# Optical mass and electron density in a non-parabolic band

**Lecturer:** Take a uniform n-type film with one spherical conduction band, centred at $k=0$, with two spin states for each wavevector. Measure the energy $E\ge 0$ from the band minimum, let $k=|\mathbf k|$, and let the dispersion be

$$E(1+aE)=\frac{\hbar^2k^2}{2m_0^*},\qquad a>0. \tag{1}$$

Here $m_0^*$ is the mass at the band minimum and $a$, an inverse energy, measures the non-parabolicity. Both are held fixed as the electron density $n$ changes. The electrons are fully degenerate: at zero temperature they fill every state up to $k_F$ and none above it. Under these premises the optical mass is

$$m^*(n)=m_0^*\sqrt{1+\frac{2a\hbar^2(3\pi^2n)^{2/3}}{m_0^*}}. \tag{2}$$

**Student:** Before you derive that, what makes a mass "optical"? I could define one from the slope of the band and another from its curvature.

**Lecturer:** The definition comes from the current. Apply a weak, spatially uniform field $\mathbf F(t)$, and keep motion within the band while leaving out collisions and interband transitions. With $q>0$ the elementary charge, define $m^*$ by

$$\frac{d\mathbf J}{dt}=\frac{nq^2}{m^*}\,\mathbf F. \tag{3}$$

For a field proportional to $e^{-i\omega t}$, the time derivative is a factor $-i\omega$, so the conductivity is $\sigma(\omega)=i\,nq^2/(m^*\omega)$. The mass in (3) is therefore the one that sets the free-carrier optical response.

## From the current to the slope of the band

**Student:** Then derive the mass from the current. I don't want the slope formula as a definition.

**Lecturer:** An electron has charge $-q$, so its semiclassical equations are

$$\hbar\frac{d\mathbf k}{dt}=-q\mathbf F,\qquad \mathbf v=\frac1\hbar\nabla_{\mathbf k}E .$$

The density of states in wavevector space, per unit volume of film and with both spins, is $2/(2\pi)^3=1/(4\pi^3)$. Summing the current over the filled states and following each electron in time gives

$$\frac{dJ_x}{dt}=-\frac{q}{4\pi^3}\int_{k<k_F}\sum_j\frac{\partial v_x}{\partial k_j}\frac{dk_j}{dt}\,d^3k
=\frac{q^2}{4\pi^3\hbar^2}\sum_jF_j\int_{k<k_F}\frac{\partial^2E}{\partial k_x\partial k_j}\,d^3k .$$

The factor $F_j$ is already of first order in the field. To that order the integral may be taken over the undisplaced Fermi sphere.

**Student:** You have a whole tensor there. Where does a single mass come from?

**Lecturer:** From the symmetry of the sphere. The energy is even in each component of $\mathbf k$, so a mixed derivative such as $\partial^2E/\partial k_x\partial k_y$ is odd in $k_x$ and integrates to zero. The three diagonal integrals are equal, because relabelling the axes changes neither $E$ nor the sphere. Each is one third of the integral of the Laplacian. Comparison with (3) gives

$$\frac1{m^*}=\frac{1}{4\pi^3n\hbar^2}\,\frac13\int_{k<k_F}\nabla_{\mathbf k}^2E\,d^3k. \tag{4}$$

**Student:** That is an average over all the electrons. Those near the bottom have smaller masses, so how can the Fermi level alone decide the answer?

**Lecturer:** The divergence theorem turns the volume integral into a surface integral. It applies because the non-negative solution of (1),

$$E(k)=\frac{1}{2a}\left[\sqrt{1+\frac{2a\hbar^2k^2}{m_0^*}}-1\right], \tag{5}$$

is a smooth function of the components of $\mathbf k$: the quantity under the root is at least 1. On the Fermi sphere the outward derivative is $dE/dk$, and the area is $4\pi k_F^2$. Hence

$$\int_{k<k_F}\nabla_{\mathbf k}^2E\,d^3k=4\pi k_F^2\left.\frac{dE}{dk}\right|_{k_F},
\qquad
\frac1{m^*}=\frac{k_F^2}{3\pi^2n\hbar^2}\left.\frac{dE}{dk}\right|_{k_F}. \tag{6}$$

The interior electrons have been counted; their total contribution equals a surface term.

## Counting the electrons

**Student:** There is still an $n$ in the denominator. Doesn't non-parabolicity change the relation between $n$ and $k_F$, since it changes the density of states?

**Lecturer:** It changes the number of states per unit energy. The number per unit volume of wavevector space stays $1/(4\pi^3)$, whatever $E(k)$ is. The filled region is a sphere, so

$$n=\frac{1}{4\pi^3}\,\frac{4\pi k_F^3}{3}=\frac{k_F^3}{3\pi^2},
\qquad k_F=(3\pi^2n)^{1/3}. \tag{7}$$

Put $3\pi^2n=k_F^3$ into (6):

$$m^*=\left.\frac{\hbar^2k}{dE/dk}\right|_{k_F}. \tag{8}$$

The slope formula is now a consequence of the current response.

## Using the dispersion

**Student:** Now the slope. Do you differentiate the square root in (5)?

**Lecturer:** Differentiating (1) is shorter. The left side is $E+aE^2$, so

$$(1+2aE)\frac{dE}{dk}=\frac{\hbar^2k}{m_0^*}
\quad\Longrightarrow\quad
\frac{\hbar^2k}{dE/dk}=m_0^*(1+2aE). \tag{9}$$

At the Fermi level this gives $m^*=m_0^*(1+2aE_F)$. To remove $E_F$, complete the square and use (1):

$$(1+2aE_F)^2=1+4aE_F(1+aE_F)=1+\frac{2a\hbar^2k_F^2}{m_0^*}. \tag{10}$$

Since $a>0$ and $E_F\ge0$, the quantity $1+2aE_F$ is positive, and the positive root applies. Inserting $k_F^2=(3\pi^2n)^{2/3}$ from (7) gives (2).

**Student:** Why not take the parabolic Fermi energy $\varepsilon_F=\hbar^2k_F^2/(2m_0^*)$ and put it straight into $1+2aE_F$?

**Lecturer:** Because (1) says $E_F(1+aE_F)=\varepsilon_F$, so $E_F<\varepsilon_F$ at any nonzero density. Your substitution would give the factor $1+2a\varepsilon_F$, whereas (10) gives $\sqrt{1+4a\varepsilon_F}$. Compare their squares:

$$(1+2a\varepsilon_F)^2-(1+4a\varepsilon_F)=4a^2\varepsilon_F^2>0 .$$

The substitution overestimates the mass. The two factors agree through first order in $a\varepsilon_F$ and differ at second order.

**Student:** And if I insist on the curvature, $\hbar^2/(d^2E/dk^2)$?

**Lecturer:** Write $s(k)=\sqrt{1+2a\hbar^2k^2/m_0^*}$. Equations (9) and (10), which hold at any $k$ in the band, give $dE/dk=\hbar^2k/(m_0^*s)$. Differentiate again, using $ds/dk=(s^2-1)/(ks)$:

$$\frac{d^2E}{dk^2}=\frac{\hbar^2}{m_0^*}\left[\frac1s-\frac{s^2-1}{s^3}\right]=\frac{\hbar^2}{m_0^*s^3}.$$

The curvature mass is $m_0^*s^3$. It describes acceleration along $\mathbf k$ for one electron. For acceleration perpendicular to $\mathbf k$, the mass is $\hbar^2k/(dE/dk)=m_0^*s$. The Laplacian in (4) contains one radial and two perpendicular contributions:

$$\frac{1}{\hbar^2}\nabla_{\mathbf k}^2E=\frac{1}{m_0^*}\left(\frac1{s^3}+\frac2s\right).$$

Its average over the filled sphere, divided by three, is $1/(m_0^*s_F)$ with $s_F=s(k_F)$, as (6) to (10) show. So the optical mass is $m_0^*s_F$, and the curvature mass at the Fermi level is larger by the factor $s_F^2$.

## How the mass grows

**Student:** Suppose doping also moves the whole band down in energy. Does that spoil the result?

**Lecturer:** A rigid shift adds the same energy to every state. It leaves $dE/dk$ and $k_F$ unchanged, so (8) gives the same mass. With $E$ still measured from the shifted minimum, (1) also keeps its form.

**Student:** Then how would I obtain $m_0^*$ and $a$ from masses known at several densities?

**Lecturer:** Square (2):

$$m^{*2}=m_0^{*2}+2a\hbar^2m_0^*(3\pi^2)^{2/3}\,n^{2/3}.$$

Plotted against $n^{2/3}$, the squared mass is a straight line. Its intercept is $m_0^{*2}$. If its slope is $S$, then $a=S/[2\hbar^2m_0^*(3\pi^2)^{2/3}]$.

**Student:** So does the mass itself follow a power law in $n$?

**Lecturer:** Its local exponent changes with density. Since $s_F^2-1$ is proportional to $n^{2/3}$,

$$\frac{d\ln m^*}{d\ln n}=\frac{1}{2s_F^2}\,\frac23(s_F^2-1)
=\frac13\left(1-\frac1{s_F^2}\right). \tag{11}$$

The exponent tends to 0 as $n\to0$ and to $1/3$ as $n\to\infty$ within the dispersion (1).

## A model film of La-doped BaSnO₃

**Student:** Put numbers in. Take La-doped BaSnO₃ with an electron density of 2 × 10²⁰ cm$^{-3}$.

**Lecturer:** I model the film by the single spherical band above, at zero temperature. The assumed parameters are $m_0^*=$ 0.2 $m_e$, where $m_e$ is the free-electron mass, and $a=$ 0.5 eV$^{-1}$. The results belong to this model. Equation (7) gives

$$k_F=(3\pi^2n)^{1/3}=1.81\ \text{nm}^{-1}.$$

The parabolic energy at that wavevector is

$$\varepsilon_F=\frac{\hbar^2k_F^2}{2m_0^*}=0.624\ \text{eV}.$$

The mass factor is therefore

$$s_F=\sqrt{1+4a\varepsilon_F}=1.50,$$

and the optical mass is

$$m^*=m_0^*s_F=0.300\,m_e .$$

**Student:** Can you check that through the Fermi energy?

**Lecturer:** From (5), $E_F=(s_F-1)/(2a)=$ 0.499 eV. It satisfies $E_F(1+aE_F)=\varepsilon_F$, and $m_0^*(1+2aE_F)$ returns the same $m^*$. Your earlier substitution of $\varepsilon_F$ for $E_F$ would give 0.325 $m_e$, which is too large.

The two curves nearly coincide at low density and separate as $n$ grows, with your substitution lying above the optical mass. They show both masses in units of $m_e$ against the electron density, with $m_0^*=$ 0.2 $m_e$ and $a=$ 0.5 eV$^{-1}$ held fixed. The vertical line marks the density of the model film.

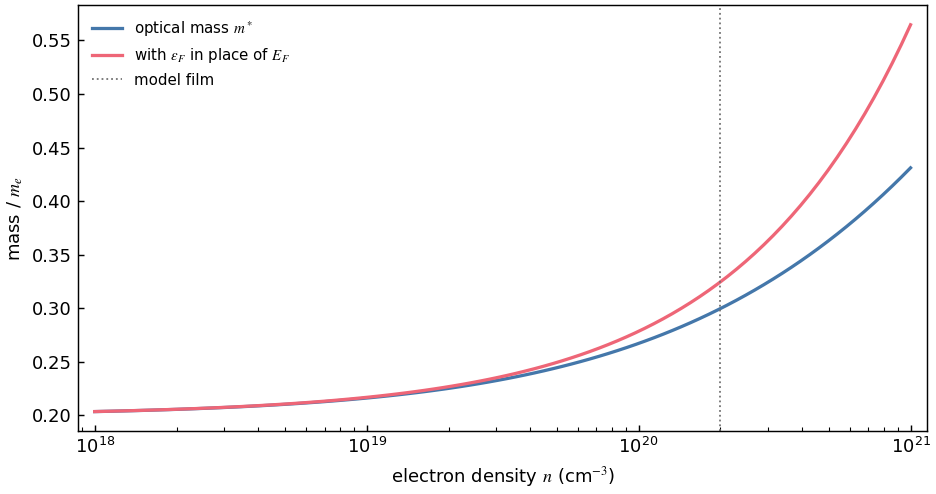

**Student:** And how fast is the mass still growing at this density?

**Lecturer:** Equation (11) gives a local exponent of 0.185. The optical mass of the model film is 49.9 percent above its value at the band minimum.